# Appendix: Response of an intersubband plasmon linewidth to changes in a double well

## Reduction to one dimension

Electrons of effective mass $m$ and ground-state density $n_0(z)$ oscillate with velocity $\mathbf u\,e^{-i\omega t}$. In linear response, the Vignale–Kohn functional adds to the force density of the adiabatic local-density approximation (ALDA) the divergence of the stress

$$\sigma_{ij}=\eta\left(\partial_iu_j+\partial_ju_i-\tfrac23\delta_{ij}\nabla\cdot\mathbf u\right)+\zeta\,\delta_{ij}\nabla\cdot\mathbf u,$$

$$\eta=-\frac{n_0^2}{i\omega}f_{xcT},\qquad \zeta=-\frac{n_0^2}{i\omega}\left(f_{xcL}-\tfrac43f_{xcT}-f_{\rm ALDA}\right).$$

Here $f_{xcL}$ and $f_{xcT}$ are the longitudinal and transverse kernels of the uniform gas at density $n_0$, with $\operatorname{Im}f_{xcL}\le0$ for $\omega>0$, and $f_{\rm ALDA}$ is the second density derivative of its exchange-correlation energy per volume. For $\mathbf u=u(z)\hat{\mathbf z}$ the added force density is $d\sigma_{zz}/dz$, and $f_{xcT}$ cancels:

$$\sigma_{zz}=\left(\tfrac43\eta+\zeta\right)\frac{du}{dz}=-\frac{n_0^2}{i\omega}\,\Delta f\,\frac{du}{dz},\qquad \Delta f=f_{xcL}-f_{\rm ALDA}.\tag{1}$$

Let one spin-degenerate subband be occupied at zero temperature. All electrons then share one orbital in $z$, whose Kohn–Sham equation is equivalent to a continuity equation and a force balance. Linearised, these give

$$m\omega^2n_0u=\hat Ku-\frac{d}{dz}\left(n_0^2\,\Delta f\,\frac{du}{dz}\right),$$

where $\hat K$ is the Hermitian, frequency-independent ALDA restoring operator. Its modes, $\hat Ku=m\Omega^2n_0u$, are orthogonal with weight $n_0$. 

Multiply by $u^*$ and integrate by parts, with $n_0$ vanishing at the boundaries. To first order in $\Delta f$, an isolated mode has

$$\omega^2=\Omega^2+\frac{\int n_0^2\,\Delta f\,|du/dz|^2dz}{m\int n_0|u|^2dz}.$$

For a sharp mode, with $\operatorname{Im}\omega=-\Gamma/2$ and $\Gamma\ll\Omega$, the full width at half maximum is

$$\Gamma=\frac{\int n_0^2\,|\operatorname{Im}f_{xcL}(n_0,\Omega)|\,|du/dz|^2dz}{\Omega\,m\int n_0|u|^2dz}.\tag{2}$$

## The model

A model semiconductor double well has a prescribed Kohn–Sham potential: hard walls at $z=\pm L$ and a thin barrier $g\,\delta(z)$. Assume $\Delta f=-i\omega m\nu/n_0$, with constant kinematic viscosity $\nu$, and keep the two lowest subbands. With $x=z/L$, their unnormalised even and odd orbitals on $0\le x\le1$ are

$$\varphi_0=\sin\theta(1-x),\qquad\varphi_1=\sin\pi x,\qquad\theta\cot\theta=-b,$$

where $\pi/2\le\theta<\pi$, $b=\kappa L$ and $\kappa=mg/\hbar^2$. The subband spacing is $E_{10}=\hbar^2(\pi^2-\theta^2)/2mL^2$.

Primes denote $d/dx$. The induced density is proportional to $\varphi_0\varphi_1$, and

$$\left[\varphi_0^2\,(\varphi_1/\varphi_0)'\right]'=-(\pi^2-\theta^2)\,\varphi_0\varphi_1,$$

so continuity gives $u=(\varphi_1/\varphi_0)'$ up to a constant factor. Integration by parts yields $\int_0^1\varphi_0^2u^2dx=(\pi^2-\theta^2)/2$, and Eq. (2) becomes

$$\Gamma=\frac{\nu}{L^2}\,\frac{2}{\pi^2-\theta^2}\int_0^1\varphi_0^2\,u'^2\,dx.\tag{3}$$

Projecting $\hat K$ on this profile gives, in SI units,

$$\hbar^2\Omega^2=E_{10}^2+2E_{10}N\int_{-L}^{L}\left[\frac{e^2}{\epsilon\epsilon_0}\left(\int_{-L}^z\rho\,d\tilde z\right)^2+f_{\rm ALDA}\,\rho^2\right]dz,\tag{4}$$

where $\rho$ is the product of the two normalised orbitals, $N$ the sheet density and $\epsilon$ the dielectric constant. For $f_{\rm ALDA}$ take the exchange part, $-(e^2/4\pi\epsilon\epsilon_0)(9\pi n_0^2)^{-1/3}$.

The assumed reference parameters are $m/m_e$ = 0.07, $\epsilon$ = 13, $L$ = 10 nm, $g$ = 300 meV nm, $N$ = 5 × 10¹⁰ cm⁻² and $\nu$ = 0.02 cm²/s. They give $b$ = 2.76.

**Question.** How does $\Gamma$ change when, one at a time, $g$ is doubled, $L$ is doubled, the barrier is removed, $N$ is doubled, or $f_{xcT}$ is doubled at fixed $f_{xcL}$?

## Prediction by reasoning

The current crosses a density minimum at the barrier, so the velocity peaks there. For $b\gg1$, near the barrier,

$$\varphi_0\simeq(1+bx)\sin\theta,\qquad u\simeq\frac{\pi}{(1+bx)^2\sin\theta}.$$

The velocity gradient is concentrated in a layer of thickness $1/\kappa$, which contributes $4\pi^2b/3$ to the integral in Eq. (3). From $\pi-\theta\simeq\pi/(b+1)$ follows $(\pi^2-\theta^2)/2\simeq\pi^2/(b+\tfrac32)$. Keeping the terms that grow with $b$,

$$\Gamma\simeq\nu\left(\frac43\kappa^2+\frac{2\kappa}{L}\right).\tag{5}$$

1. **Doubling $g$** halves the layer thickness. The first term quadruples and the second doubles, so the line broadens by a factor between 2 and 4.
2. **Doubling $L$** leaves the layer thickness unchanged and halves the second term. The line narrows, by less than a factor of 2.
3. **Removing the barrier** eliminates the thin layer of steep velocity gradient and narrows the line. Now $u\propto\varphi_0=\cos(\pi x/2)$, and Eq. (3) gives $\Gamma=\pi^2\nu/12L^2$.
4. **Doubling $N$** leaves $\Gamma$ unchanged, because $N$ and $\Omega$ both cancel from Eq. (2) for the assumed kernel.
5. **Doubling $f_{xcT}$** has no effect, by Eq. (1).

## Calculation

The predicted ratios use Eq. (5) and, for $g=0$, the result of item 3. The remaining columns follow from numerical integration of Eqs. (3) and (4) for the model.

| Change | Predicted $\Gamma/\Gamma_{\rm ref}$ | Calculated $\Gamma/\Gamma_{\rm ref}$ | $\hbar\Gamma$ (meV) | $\hbar\Omega$ (meV) |
|---|---|---|---|---|
| Reference | 1 | 1 | 0.186 | 21.8 |
| $g\to2g$ | 3.30 | 3.44 | 0.640 | 14.4 |
| $L\to2L$ | 0.824 | 0.860 | 0.160 | 4.84 |
| $g\to0$ | 0.0526 | 0.0581 | 0.0108 | 40.0 |
| $N\to2N$ | 1 | 1 | 0.186 | 22.5 |
| $f_{xcT}\to2f_{xcT}$ | 1 | 1 | 0.186 | 21.8 |

Every row satisfies the premises of one occupied subband, $\pi\hbar^2N/m<E_{10}$, and of a sharp mode, with $\Gamma<\Omega/10$. Each predicted sign is confirmed, and the predicted ratios for doubling $g$ and $L$ agree with the calculated ones to within a tenth.

The linewidth $\hbar\Gamma$ from Eq. (3) and its estimate from Eq. (5) are plotted against the barrier strength $g$, at fixed $L$ = 10 nm and $\nu$ = 0.02 cm²/s. The estimate exceeds the calculated width by a factor of 1.11 at the reference barrier, and the two curves draw together as they steepen towards $g^2$ growth. For a weak barrier Eq. (5) fails: it falls towards zero, while the calculated width levels off towards the barrier-free value $\Gamma=\pi^2\nu/12L^2$.

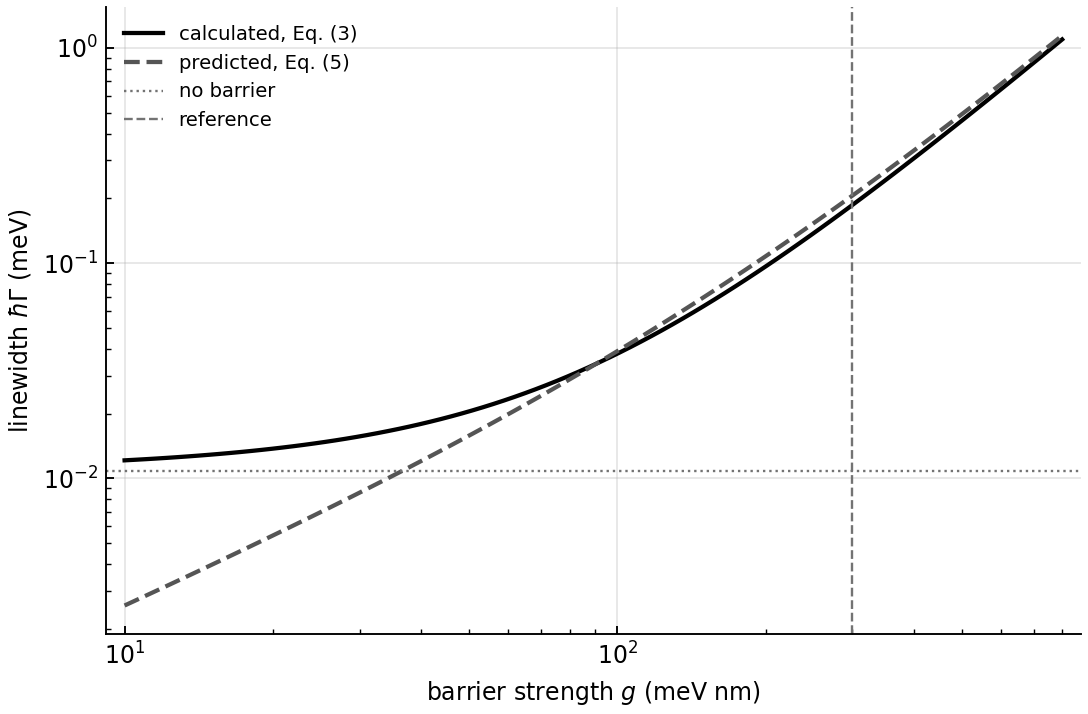

Doubling the barrier strength also lowers the frequency, so $\Gamma/\Omega$ rises from 0.00856 to 0.0444. As $b\to\infty$ at fixed $L$, the width grows as $b^2$, while $E_{10}$ falls as $1/b$ and Eq. (4) sends $\Omega$ to zero. The premise $\Gamma\ll\Omega$ thus sets an upper limit on the barrier strength to which Eq. (2) applies in this model.